# Torsional levels and progressions from the Mathieu problem

## 1. Premises and conventions

1. One internal rotation has angle $\varphi$ and effective moment of inertia $I$. It is separable from the other vibrations, and overall rotation is omitted. Wavefunctions have period $2\pi$ and are normalised on $0\le\varphi<2\pi$.
2. Each electronic state has its own torsional potential (Born–Oppenheimer approximation). This is a single cosine with $n\ge2$ equivalent minima and barrier $V\equiv V_n\ge0$.
3. The constant $F=\hbar^2/2I$ is independent of $\varphi$ and equal in the two electronic states.
4. The electronic transition dipole $\mu$ is independent of $\varphi$ (Condon approximation).

With energy measured from the potential minimum,

$$H=-F\frac{d^2}{d\varphi^2}+\frac V2\,(1-\cos n\varphi).\tag{1}$$

Double primes mark the lower electronic state and single primes the upper. The upper minimum is shifted by an angle $\delta$:

$$U''=\frac{V''}{2}(1-\cos n\varphi),\qquad U'=\frac{V'}{2}\,[1-\cos n(\varphi-\delta)].\tag{2}$$

A shift by $2\pi/n$ leaves $U'$ unchanged and $\varphi\to-\varphi$ reverses $\delta$, so $0\le\delta\le\pi/n$ covers all cases. The shift translates the upper eigenfunctions and leaves their energies unchanged.

Let $T$ be the energy gap between the two potential minima. The band from lower level $i$ to upper level $k$ lies at $T+E'_k-E''_i$. By premise 4 its line strength is $|\mu|^2P_{ki}$, with

$$P_{ki}=|A_{ki}|^2,\qquad A_{ki}=\int_0^{2\pi}\psi_k'^{\,*}\,\psi''_i\,d\varphi.\tag{3}$$

The upper eigenfunctions are complete, so $\sum_kP_{ki}=1$. Below, "intensity" means the Franck–Condon factor $P_{ki}$, without population or frequency factors.

## 2. Mathieu form

Put $x=(n\varphi+\pi)/2$. Then $d^2/d\varphi^2=(n^2/4)\,d^2/dx^2$ and $\cos n\varphi=-\cos2x$. Dividing $H\psi=E\psi$ by $-n^2F/4$ gives Mathieu's equation,

$$\frac{d^2\psi}{dx^2}+(\lambda-2q\cos2x)\,\psi=0,\qquad \lambda=\frac{4(E-V/2)}{n^2F},\qquad q=\frac{V}{n^2F}.\tag{4}$$

The reduced barrier $q$ defines the two limits: deep wells for $q\gg1$ and a nearly free rotor for $q\ll1$.

## 3. Symmetry and selection rules

**Rotation.** Define $C\psi(\varphi)=\psi(\varphi+2\pi/n)$. This operator is unitary and commutes with $H''$ and $H'$ for any $\delta$. Periodicity gives $C^n=1$, so the eigenfunctions can be chosen with

$$C\psi=e^{2\pi i\sigma/n}\psi,\qquad\sigma\ \text{an integer modulo } n.$$

The plane wave $|m\rangle=e^{im\varphi}/\sqrt{2\pi}$, with integer $m$, has $\sigma\equiv m\pmod n$. An eigenfunction of class $\sigma$ is therefore a sum over $m=\sigma+jn$ with integer $j$.

Unitarity of $C$ gives

$$A=\langle C\psi'|C\psi''\rangle=e^{2\pi i(\sigma''-\sigma')/n}A.$$

Either the phase factor is 1 or $A$ vanishes:

$$A=0\quad\text{unless}\quad m'\equiv m''\pmod n.\tag{5}$$

This holds for any barriers and any shift.

**Complex conjugation.** Both Hamiltonians are real, and conjugation turns class $\sigma$ into $-\sigma$. The two classes have the same energies and the same intensities.

**Reflection.** The operation $\varphi\to-\varphi$ commutes with (1) and maps the class $\sigma=0$ onto itself. That class splits into even and odd functions. For $\delta=0$ and $\delta=\pi/n$ the potential $U'$ is even too, so even–odd overlaps vanish. Reflection about $\pi/n$ is reflection about $0$ combined with $C$, and $C=1$ in this class. The parity is thus the same about either point.

**Labels for $n=3$.** Even and odd functions with $\sigma=0$ are called $a_1$ and $a_2$. The degenerate pairs with $\sigma=\pm1$ are called $e$. Rule (5) allows $a\leftrightarrow a$ and $e\leftrightarrow e$ and forbids $a\leftrightarrow e$. For $\delta=0$ or $\pi/3$, parity also forbids $a_1\leftrightarrow a_2$.

## 4. Matrix for any barrier

Write $\cos n\varphi=(e^{in\varphi}+e^{-in\varphi})/2$. Orthonormality of the plane waves leaves the elements

$$\langle m|H|m\rangle=Fm^2+\frac V2,\qquad\langle m\pm n|H|m\rangle=-\frac V4.\tag{6}$$

Each class is a real tridiagonal block. At $V=0$ the blocks are diagonal, which gives the **free limit**

$$E_m=Fm^2,\qquad m=0,\pm1,\pm2,\dots\tag{7}$$

For $\sigma=0$ take the even functions $|0\rangle$, $|c_j\rangle$ and the odd functions $|s_j\rangle$, where for $j\ge1$

$$|c_j\rangle=\frac{|jn\rangle+|-jn\rangle}{\sqrt2},\qquad|s_j\rangle=\frac{|jn\rangle-|-jn\rangle}{\sqrt2}.$$

Their diagonal elements are $Fn^2j^2+V/2$. From (6) the couplings are

$$\langle c_1|H|0\rangle=-\frac{\sqrt2\,V}{4},\qquad\langle c_{j+1}|H|c_j\rangle=\langle s_{j+1}|H|s_j\rangle=-\frac V4.\tag{8}$$

For $\delta=\pi/n$, $U'=(V'/2)(1+\cos n\varphi)$, so the off-diagonal elements of the upper state change sign. An overlap (3) is the scalar product of two normalised eigenvectors in this common basis.

## 5. Deep-well levels

Premises: $q\gg1$, and coupling between different wells is dropped. Each well is then treated on an unbounded coordinate.

**Scaling.** Expand about $\varphi=0$:

$$\frac V2(1-\cos n\varphi)=\frac{Vn^2}{4}\varphi^2-\frac{Vn^4}{48}\varphi^4+\frac{Vn^6}{1440}\varphi^6-\dots$$

Put $\varphi=w\xi$. The kinetic and quadratic terms get equal coefficients if $F/w^2=Vn^2w^2/4$. Call this common coefficient $\omega/2$, with $\omega$ an energy:

$$w^2=\frac2n\sqrt{\frac FV}=\frac{2}{n^2\sqrt q},\qquad\omega=n\sqrt{FV}=n^2F\sqrt q=\frac{V}{\sqrt q}.\tag{9}$$

The Hamiltonian becomes

$$H=\frac\omega2\left(-\frac{d^2}{d\xi^2}+\xi^2\right)-\frac{n^2F}{12}\,\xi^4+\frac{n^2F}{180\sqrt q}\,\xi^6-\dots\tag{10}$$

Each successive term carries one more factor $q^{-1/2}$.

**Harmonic term.** With $b=(\xi+d/d\xi)/\sqrt2$, the first term is $\omega(b^\dagger b+\tfrac12)$. Its eigenfunctions $\chi_v$ have energies $\omega(v+\tfrac12)$, $v=0,1,2,\dots$

**Quartic term.** From $\xi=(b+b^\dagger)/\sqrt2$,

$$\xi^2\chi_v=\tfrac12\left[\sqrt{v(v-1)}\,\chi_{v-2}+(2v+1)\,\chi_v+\sqrt{(v+1)(v+2)}\,\chi_{v+2}\right].$$

The mean of $\xi^4$ is the squared norm of this function:

$$\langle\xi^4\rangle=\tfrac14\left[v(v-1)+(2v+1)^2+(v+1)(v+2)\right]=\tfrac34\,(2v^2+2v+1).$$

First-order perturbation theory multiplies this by $-n^2F/12$:

$$\boxed{E_v=n\sqrt{FV}\,\left(v+\tfrac12\right)-\frac{n^2F}{16}\,(2v^2+2v+1)}\tag{11}$$

**Range.** The sextic term in first order is of order $n^2F/\sqrt q$ at fixed $v$. The quartic term in second order is of order $(n^2F)^2/\omega$, which is the same. These are the leading terms omitted from (11). The ratio of the quartic to the quadratic potential is $\xi^2/(6\sqrt q)$, and $\langle\xi^2\rangle=v+\tfrac12$. The expansion thus requires $v+\tfrac12\ll\sqrt q$, that is, $E_v\ll V$.

**Spacing.** By (11) the intervals shrink linearly with $v$:

$$E_{v+1}-E_v=\omega-\frac{n^2F}{4}(v+1).$$

**Symmetry of the levels.** Each of the $n$ wells carries a copy of $\chi_v$. The combinations

$$\psi_{v\sigma}=\frac1{\sqrt n}\sum_{l=0}^{n-1}e^{2\pi i\sigma l/n}\,\chi_v\!\left(\varphi-\frac{2\pi l}{n}\right)\tag{12}$$

belong to class $\sigma$, as the relabelling $l\to l+1$ in $C\psi_{v\sigma}$ shows. With uncoupled wells all $n$ have the energy (11). The $\sigma=0$ combination has the parity $(-1)^v$ of $\chi_v$. For $n=3$, even $v$ gives $a_1+e$ and odd $v$ gives $a_2+e$.

## 6. Nearly free rotor

Premises: $\delta=0$ or $\pi/n$, and in both electronic states the couplings in (6) and (8) are small compared with the gaps between the coupled functions. Each perturbed state is given a positive coefficient on its parent function.

The upper-state couplings contain $V'\cos n\delta=\pm V'$. Define the signed barrier change

$$\Delta V=V'\cos n\delta-V''.\tag{13}$$

It equals $V'-V''$ without a shift and $-(V'+V'')$ for $\delta=\pi/n$.

### Bands from $m=0$

The functions $|n\rangle$ and $|-n\rangle$ are degenerate and lie in the same class. Within the even set, and within the odd set, no two unperturbed energies coincide. Nondegenerate perturbation theory therefore applies in the basis (8), for $q\ll1$.

A first-order coefficient is the coupling divided by the energy of the parent minus that of the admixed function. The gaps are $n^2F$ between $j=0$ and $1$, and $3n^2F$ between $j=1$ and $2$:

$$\psi_0=|0\rangle+\frac{\sqrt2\,V}{4n^2F}|c_1\rangle,$$

$$\psi_{c}=|c_1\rangle-\frac{\sqrt2\,V}{4n^2F}|0\rangle+\frac{V}{12n^2F}|c_2\rangle,\qquad\psi_{s}=|s_1\rangle+\frac{V}{12n^2F}|s_2\rangle.$$

Second-order energies are sums of squared couplings over the same denominators:

$$E_0=\frac V2-\frac{V^2}{8n^2F},\qquad E_s=n^2F+\frac V2-\frac{V^2}{48n^2F},\qquad E_c=E_s+\frac{V^2}{8n^2F}.\tag{14}$$

The barrier splits the pair $m=\pm n$, with the even level above the odd one.

Two terms contribute to $\langle\psi'_c|\psi''_0\rangle$ in first order: the $|c_1\rangle$ admixed into the lower state and the $|0\rangle$ admixed into the upper state. Thus

$$A_{c0}=\frac{\sqrt2\,V''}{4n^2F}-\frac{\sqrt2\,V'\cos n\delta}{4n^2F}=-\frac{\sqrt2\,\Delta V}{4n^2F},\qquad A_{s0}=0.$$

The second result follows from parity. The components $m=\pm n$ are $(\psi'_c\pm\psi'_s)/\sqrt2$, so

$$\boxed{A_{\pm n,0}=-\frac{\Delta V}{4n^2F}\ \text{per component},\qquad P_{c0}=\frac{(\Delta V)^2}{8n^4F^2}}\tag{15}$$

The summed intensity of the two components appears in one band, that to the even level. Reaching $|c_j\rangle$ from $|0\rangle$ takes $j$ couplings, so levels with $j\ge2$ have intensities of fourth or higher order in the barriers. By completeness the origin keeps $1-P_{c0}$ through second order.

### Bands from other $m$

If $2m\not\equiv0\pmod n$, the class of $m$ does not contain $-m$, and its unperturbed energies are all distinct. The gaps are $F(m\pm n)^2-Fm^2=Fn(n\pm2m)$. Hence

$$\psi_m=|m\rangle+\sum_\pm\frac{V}{4Fn(n\pm2m)}\,|m\pm n\rangle,$$

$$E_m=Fm^2+\frac V2-\frac{V^2}{16Fn}\left(\frac1{n+2m}+\frac1{n-2m}\right)=Fm^2+\frac V2+\frac{V^2}{8F(4m^2-n^2)}.$$

The upper state $\psi'_{m\pm n}$ contains $|m\rangle$ with the coefficient $-V'\cos n\delta/[4Fn(n\pm2m)]$, since its energy denominator has the opposite sign. Adding the two contributions as before,

$$A_{m\pm n,\,m}=-\frac{\Delta V}{4Fn(n\pm2m)}.\tag{16}$$

For $n=3$, (15) and (16) give

$$P(0\to3a_1)=\frac{(\Delta V)^2}{648F^2},\qquad P(1\to-2)=\frac{(\Delta V)^2}{144F^2},\qquad P(1\to4)=\frac{(\Delta V)^2}{3600F^2},\tag{17}$$

where $3a_1$ is the even level with $|m|=3$. The $e$ band $1\to-2$ has the smallest gap and is the strongest of the three.

## 7. Progressions between deep wells

Premises: $q''\gg1$ and $q'\gg1$, and the initial level is $v=0$, taken in the harmonic approximation,

$$\chi_0=(\pi w^2)^{-1/4}\,e^{-\varphi^2/2w^2}.$$

For $n\delta\ll1$ each lower well lies close to one upper well, and overlaps with the other wells are dropped. The phases in (12) then cancel term by term. The overlap reduces to a single-well integral, independent of $\sigma$.

### Barrier change without a shift

For $\delta=0$, odd $v'$ are forbidden by parity. The Gaussian integral for the origin is

$$A_{00}=\frac{1}{\sqrt{\pi w'w''}}\int_{-\infty}^{\infty}\exp\left[-\frac{\varphi^2}{2}\left(\frac1{w'^2}+\frac1{w''^2}\right)\right]d\varphi=\sqrt{\frac{2w'w''}{w'^2+w''^2}}.$$

By (9), $w\propto V^{-1/4}$, so

$$P_{00}=\frac{2\rho}{1+\rho^2},\qquad\rho=\left(\frac{V'}{V''}\right)^{1/4}.\tag{18}$$

This exceeds $\tfrac12$ for $2-\sqrt3<\rho<2+\sqrt3$. The origin thus keeps more than half the intensity until the two barriers differ by a factor of 194.

### Small shift, equal barriers

Take $V'=V''=V$ and $n\delta\ll1$, with both wells harmonic. In the upper-state coordinate $\xi=(\varphi-\delta)/w$ the initial function is proportional to $e^{-(\xi+\delta/w)^2/2}$. Applying $b$ gives

$$b\,\chi''_0=-\frac{\delta}{\sqrt2\,w}\,\chi''_0.$$

Project on $\chi'_v$ and use $b^\dagger\chi'_v=\sqrt{v+1}\,\chi'_{v+1}$:

$$\sqrt{v+1}\,A_{v+1,0}=-\frac{\delta}{\sqrt2\,w}\,A_{v0}.$$

With $S=\delta^2/2w^2$, iteration gives $P_{v0}=P_{00}S^v/v!$. The condition $\sum_vP_{v0}=1$ fixes $P_{00}$:

$$P_{v0}=e^{-S}\frac{S^v}{v!},\qquad S=\frac{(n\delta)^2\sqrt q}{4}.\tag{19}$$

This Poisson distribution has mean $S$ and variance $S$ in $v$. Since $P_{10}/P_{00}=S$, the origin ceases to be the strongest band once $n\delta>2q^{-1/4}$.

### Any shift: sum rules

The following two sum rules need premises 1–4 and no assumption on $q$. With equal $F$, $H'=H''+\Delta U$, where $\Delta U=U'-U''$. Hence $(H'-E''_i)\psi''_i=\Delta U\,\psi''_i$, and projection on $\psi'_k$ gives

$$(E'_k-E''_i)\,A_{ki}=\langle\psi'_k|\Delta U|\psi''_i\rangle.$$

Multiply by $A_{ki}^*$ and sum over $k$ for the first moment. Take the squared modulus and sum for the second. Completeness yields the mean $M$ and variance $D^2$:

$$M=\sum_kP_{ki}(E'_k-E''_i)=\langle\Delta U\rangle,\qquad D^2=\sum_kP_{ki}(E'_k-E''_i-M)^2=\langle\Delta U^2\rangle-\langle\Delta U\rangle^2.\tag{20}$$

The averages are taken in $\psi''_i$. For equal barriers, with $\theta=n\varphi$,

$$\Delta U=\frac V2\left[(1-\cos n\delta)\cos\theta-\sin n\delta\,\sin\theta\right].$$

The plane-wave coefficients of $\psi''_i$ are real by (6). Then $\psi''_i(-\varphi)=\psi_i''^{\,*}(\varphi)$, the density is even, and $\langle\sin\theta\rangle=\langle\sin\theta\cos\theta\rangle=0$. Therefore

$$M=V\sin^2\frac{n\delta}2\,\langle\cos\theta\rangle,\qquad D^2=V^2\sin^4\frac{n\delta}2\;\mathrm{Var}(\cos\theta)+\frac{V^2}4\sin^2n\delta\,\langle\sin^2\theta\rangle.\tag{21}$$

Now insert the deep-well ground state. In it $\theta$ is Gaussian with variance $\epsilon=n^2w^2/2=q^{-1/2}$, so $\langle\cos p\theta\rangle=e^{-p^2\epsilon/2}$. The cases $p=1$ and $p=2$ give

$$\langle\cos\theta\rangle\simeq1-\frac\epsilon2,\qquad\langle\sin^2\theta\rangle=\frac{1-e^{-2\epsilon}}2\simeq\epsilon,\qquad\mathrm{Var}(\cos\theta)=\frac{(1-e^{-\epsilon})^2}2\simeq\frac{\epsilon^2}2.$$

Use $V=\omega\sqrt q$, and keep each of the two terms of $D^2$ to its leading order:

$$\boxed{\frac M\omega=\left(\sqrt q-\tfrac12\right)\sin^2\frac{n\delta}2,\qquad\frac{D^2}{\omega^2}=\frac{\sqrt q}4\sin^2n\delta+\frac12\sin^4\frac{n\delta}2}\tag{22}$$

With equal barriers the two sets of levels coincide, so $M$ is the distance from the origin band to the centre of intensity. Three consequences follow.

- For $n\delta\ll1$ and $q\gg1$, both expressions reduce to $S$, in agreement with (19).
- At fixed nonzero $\delta$, the centre lies a number of quanta proportional to $\sqrt q$ above the origin.
- For $\delta=\pi/n$, $M=V-\omega/2$ and $D=\omega/\sqrt2$. The mean upper-state energy $M+\omega/2$ equals $V$. The intensity gathers in levels near the top of the upper barrier, outside the range of (11) and (19), and the individual bands follow from the matrix of section 4.

## 8. Numerical illustration: methyl rotor of the fluorotoluene type

The model is a methyl group on a benzene ring with a fluorine atom ortho or meta to it, excited from $S_0$ to $S_1$. The three equivalent hydrogen atoms give $n=3$. Energies are quoted as wavenumbers $E/hc$.

The value $F$ = 5 cm⁻¹ and all barriers and shifts below are assumed. The results belong to the model and are not assigned to either isomer.

| Case | $V_3''$ (cm⁻¹) | $V_3'$ (cm⁻¹) | $\delta$ | Change on excitation |
|---|---|---|---|---|
| A | 200 | 20 | 0 | barrier falls |
| B | 20 | 200 | 0 | barrier rises |
| C | 200 | 200 | $\pi/3$ | minimum shifts |
| D | 2 | 4 | 0 | nearly free in both states |

**Levels.** The blocks (6) and (8) are diagonalised with $|j|\le10$. The index $k$ counts upward from 0 within each symmetry. Energies are in cm⁻¹.

| $V_3$ | Symmetry | $k=0$ | $k=1$ | $k=2$ | $k=3$ | $k=4$ |
|---|---|---|---|---|---|---|
| 20 | $a_1$ | 8.9 | 55.9 | 190.1 | 415.0 | 730.0 |
| 20 | $e$ | 13.2 | 31.3 | 90.2 | 135.1 | 255.1 |
| 200 | $a_1$ | 44.3 | 180.2 | 289.3 | 508.2 | 821.8 |
| 200 | $e$ | 44.5 | 124.9 | 194.8 | 237.7 | 350.5 |

The high barrier has $q$ = 4.44 and $\omega$ = 94.9 cm⁻¹. Equation (11) gives $E_0$ = 44.6 cm⁻¹, to be compared with the lowest $a_1$ and $e$ levels. It gives $E_1$ = 128.2 cm⁻¹, to be compared with the lowest $a_2$ level, at 127.8 cm⁻¹, and the $e$ level $k=1$.

The lowest $e$ level lies above the lowest $a_1$ level by 4.26 cm⁻¹ for the low barrier and by 0.127 cm⁻¹ for the high one. By (5) there are separate $a_1$ and $e$ origins, and their separation is the difference of the upper- and lower-state splittings. The $e$ origin lies 4.13 cm⁻¹ above the $a_1$ origin in case A, and the same distance below it in case B.

**Intensities.** Each row gives $P_{k0}$ from the lowest level of the stated symmetry.

| Case | Symmetry | $k=0$ | $k=1$ | $k=2$ | $k=3$ | $k=4$ |
|---|---|---|---|---|---|---|
| A | $a_1$ | 0.745 | 0.242 | 0.012 | 0 | 0 |
| A | $e$ | 0.788 | 0.131 | 0.059 | 0.021 | 0.002 |
| B | $a_1$ | 0.745 | 0.247 | 0.007 | 0 | 0 |
| B | $e$ | 0.788 | 0.059 | 0.145 | 0.007 | 0.001 |
| C | $a_1$ | 0.061 | 0.726 | 0.209 | 0.004 | 0 |
| C | $e$ | 0.016 | 0.257 | 0.335 | 0.350 | 0.034 |

In cases A and B the barrier changes by a factor of 10, and each origin keeps more than half of its row's intensity. The origin intensities of the two cases are equal, because exchanging the states conjugates the overlap.

Without a shift both origins keep more than half the intensity over the whole range of upper barriers in the figure, whereas with $\delta=\pi/3$ they fade as the upper wells deepen. The curves give $P_{00}$ from diagonalisation for $V_3''$ = 200 cm⁻¹ and $F$ = 5 cm⁻¹, together with (18), which assumes $\delta=0$ and deep wells in both states. Case A lies on the unshifted curves at $V_3'$ = 20 cm⁻¹, and case C on the shifted curves at $V_3'=V_3''$.

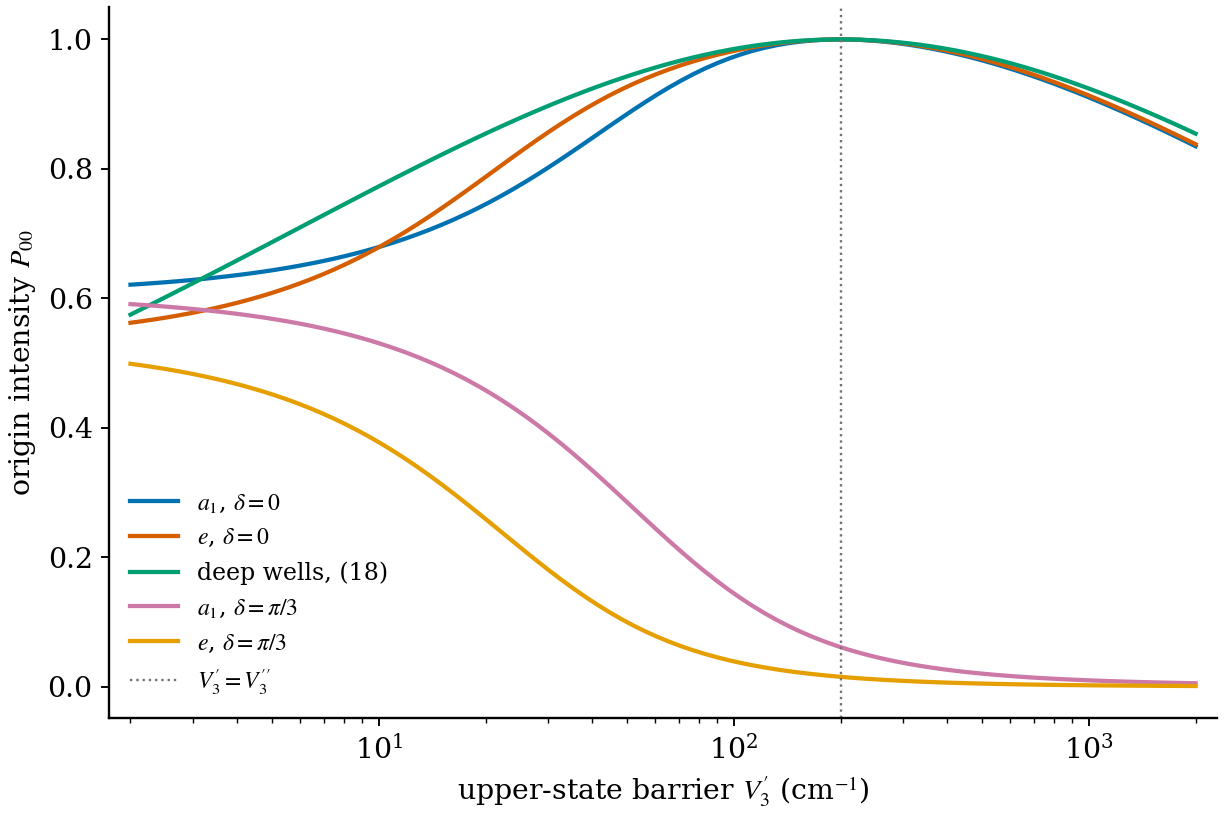

In case C each origin keeps less than a tenth. The $a_1$ bands have $M$ = 151.7 cm⁻¹ and $D$ = 62.1 cm⁻¹. The deep-well forms (22) give 152.6 cm⁻¹ and 67.1 cm⁻¹. The mean upper-state energy is 196.0 cm⁻¹, close to the barrier top at 200 cm⁻¹.

In case D, $q''$ = 0.044, $q'$ = 0.089 and $\Delta V$ = 2.0 cm⁻¹. Each of the three side bands of (17) carries less than a hundredth of the intensity from its initial level:

| Band | $P$ from (17) | $P$ from diagonalisation |
|---|---|---|
| $0\to3a_1$ | 2.47 × 10⁻⁴ | 2.46 × 10⁻⁴ |
| $1\to-2$ ($e$) | 0.00111 | 0.00109 |
| $1\to4$ ($e$) | 4.44 × 10⁻⁵ | 4.43 × 10⁻⁵ |